\section*{Exchange splitting of two one-valence-electron atoms}

\paragraph{Law.}
Atomic units are used. Two fixed cores, a distance $R$ apart, each bind one $s$ electron. Their potentials are $-1/r$ outside a finite radius, and all interactions are spin independent. The normalised ground-state orbitals have the tails
\begin{equation}
\phi_a\simeq\frac{A\,r^{1/a-1}e^{-ar}}{\sqrt{4\pi}},\qquad
\phi_b\simeq\frac{B\,r^{1/b-1}e^{-br}}{\sqrt{4\pi}},
\end{equation}
where $a=\sqrt{2I_a}$, $b=\sqrt{2I_b}$, and $I_a$, $I_b$ are the ionisation energies. Put $\kappa=(a+b)/2$, $\nu=1/\kappa$ and $s=(a-b)R$. To leading order as $R\to\infty$ at fixed $s$, the triplet--singlet splitting $\Delta=E_T-E_S$ is
\begin{equation}\label{law}
\Delta=A^2B^2\,2^{-\nu}\nu^{1+\nu/2}\,\Gamma\!\left(1+\frac{\nu}{2}\right)G(s)\,R^{p}e^{-2\kappa R},
\qquad p=\frac{7}{2\kappa}-1,
\end{equation}
\begin{equation}
G(s)=\int_0^1 q^{3\nu/2}(2-q)^{\nu/2}e^{-\nu q}\cosh[s(1-q)]\,dq .
\end{equation}
Thus the singlet lies lower. The power may equally be written $2/a+2/b-1/(a+b)-1$, which exceeds $p$ by $2(a-b)^2/[ab(a+b)]=O(R^{-2})$.

\paragraph{Question.}
A model of Li$_2$ has the assumed parameters $I_a=I_b=I=$ 5.4 eV and $A=B=$ 0.8. At $R=$ 20 bohr it gives $\kappa=$ 0.630, $p=$ 4.56 and $\Delta=$ 0.00842 meV. How does $\Delta$ respond to four separate changes?

\paragraph{Reasoning.}
\begin{enumerate}
\item Stretching lowers $\Delta$, because the exponential outweighs the power for $R>p/(2\kappa)=$ 3.62 bohr: $\delta\ln\Delta\approx-(2\kappa-p/R)\,\delta R$.
\item Binding both electrons more strongly, at fixed amplitudes, shortens the tails and reduces $p$, so $\Delta$ falls. The $R$-dependent factors give $\delta\ln\Delta\approx-(\kappa R+\tfrac74\nu\ln R)\,\delta I/I$.
\item Enlarging both amplitudes raises $\Delta$, since four tails multiply: $\delta\ln\Delta\approx4\,\delta A/A$.
\item Detuning the atoms to $a,b=\kappa(1\pm\eta)$, at fixed amplitudes, acts through $s=2\eta\kappa R$. The hyperbolic cosine raises $\Delta$ for either sign: $\delta\ln\Delta\approx ms^2/2$, where $m=$ 0.142 is the mean of $(1-q)^2$ weighted with the integrand of $G(0)$.

The detuning of step 4 raises $\Delta$ for either sign of $\eta$, as the plot of $\delta\ln\Delta=\ln[G(s)/G(0)]$ shows for fixed amplitudes, $\kappa=$ 0.630 and $R=$ 20 bohr. The estimate $ms^2/2$ follows Eq.~\eqref{law} closely near the minimum at equal binding, giving 0.113 against 0.111 at $\eta=$ 0.05, where $s=$ 1.26. At larger detuning it increasingly overstates the rise.

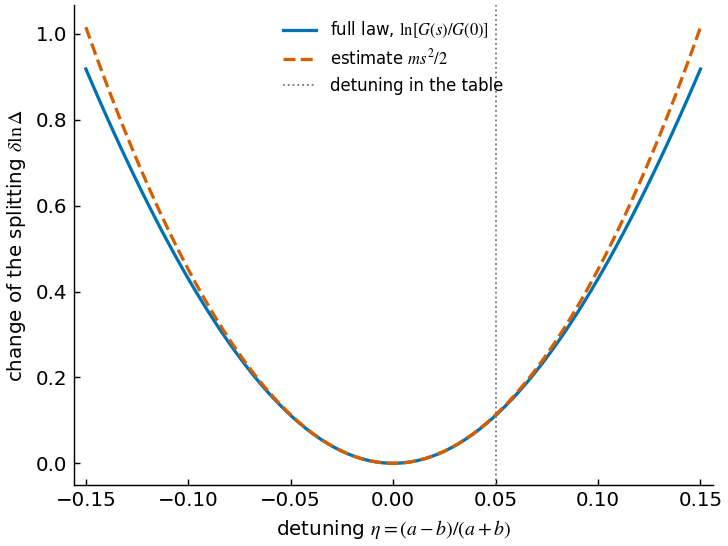

\end{enumerate}

\paragraph{Calculation.}
Evaluating Eq.~\eqref{law} before and after each change confirms the four signs for the model.
\begin{center}
\begin{tabular}{lccc}
\hline
Change & Predicted $\delta\ln\Delta$ & Calculated $\delta\ln\Delta$ & Factor on $\Delta$\\
\hline
$\delta R=$ 1 bohr & -1.032 & -1.038 & 0.354\\
$\delta I/I=$ 0.02 & -0.418 & -0.408 & 0.665\\
$\delta A/A=$ 0.05 & 0.200 & 0.195 & 1.22\\
$\eta=$ 0.05 & 0.113 & 0.111 & 1.12\\
\hline
\end{tabular}
\end{center}

\paragraph{Proof.}
Place the cores at $z=0$ and $z=R$, and let $\boldsymbol\rho_i$ be the transverse electron coordinates. The real normalised spatial functions $\Psi_S$ and $\Psi_T$ are even and odd under electron exchange $P$. Choose their signs so that $\Phi=(\Psi_S+\Psi_T)/\sqrt2$ has electron 1 on the first atom, and write $\Phi=\phi_a(1)\phi_b(2)\chi$, with $\chi$ varying slowly compared with the exponentials. Green's theorem on the half-space $z_1<z_2$, where $\int\Psi_S\Psi_T\to1/2$, gives
\begin{equation}\label{flux}
\Delta\simeq-2\int(P\Phi)(\partial_{z_1}-\partial_{z_2})\Phi\,dz\,d^2\rho_1\,d^2\rho_2
\simeq4\kappa\int\Phi\,(P\Phi)\,dz\,d^2\rho_1\,d^2\rho_2
\end{equation}
on the plane $z_1=z_2=z$.

Since $a-b=O(1/R)$, set $a=b=\kappa$ except in the axial exponentials. Near the axis, dropping second derivatives of $\chi$, the Schr\"odinger equation becomes
\begin{equation}
\kappa(\partial_{z_1}-\partial_{z_2})\ln\chi=\frac1{R-z_1}+\frac1{z_2}-\frac1R-\frac1{r_{12}},
\end{equation}
with $r_{12}$ the electron separation. At $z_1=0$ or $z_2=R$ the interaction on the right vanishes, and $\chi=1$. Integrate along $z_1+z_2=2z$ from $z_1=0$ to the plane. For $q=2z/R\le1$ and $\rho_{12}=|\boldsymbol\rho_1-\boldsymbol\rho_2|\ll z$,
\begin{equation}
\chi^2=\left[\frac{8\rho_{12}\,e^{-q}}{q(2-q)^2R}\right]^{\nu}.
\end{equation}
Expanding the exponents to second order in $\boldsymbol\rho_i$ gives
\begin{equation}
\Phi\,(P\Phi)=\frac{A^2B^2}{16\pi^2}\left[\frac{R^2q(2-q)}4\right]^{2\nu-2}\chi^2\,
e^{-2\kappa R+s(1-q)-c(\rho_1^2+\rho_2^2)},\qquad c=\frac{2\kappa}{Rq(2-q)} .
\end{equation}
Hence $\rho_i\sim\sqrt R\ll R$, as required. Sum and difference coordinates yield
\begin{equation}
\int\rho_{12}^{\nu}\,e^{-c(\rho_1^2+\rho_2^2)}\,d^2\rho_1\,d^2\rho_2
=\pi^2\,2^{\nu/2}\,\Gamma\!\left(1+\frac\nu2\right)c^{-2-\nu/2}.
\end{equation}
The half $z>R/2$ contributes the same with $s\to-s$, producing the hyperbolic cosine. With $dz=R\,dq/2$, the powers of $R$ in Eq.~\eqref{flux} add to $1+(4\nu-4)-\nu+(2+\nu/2)=p$, and collecting the remaining factors gives Eq.~\eqref{law}.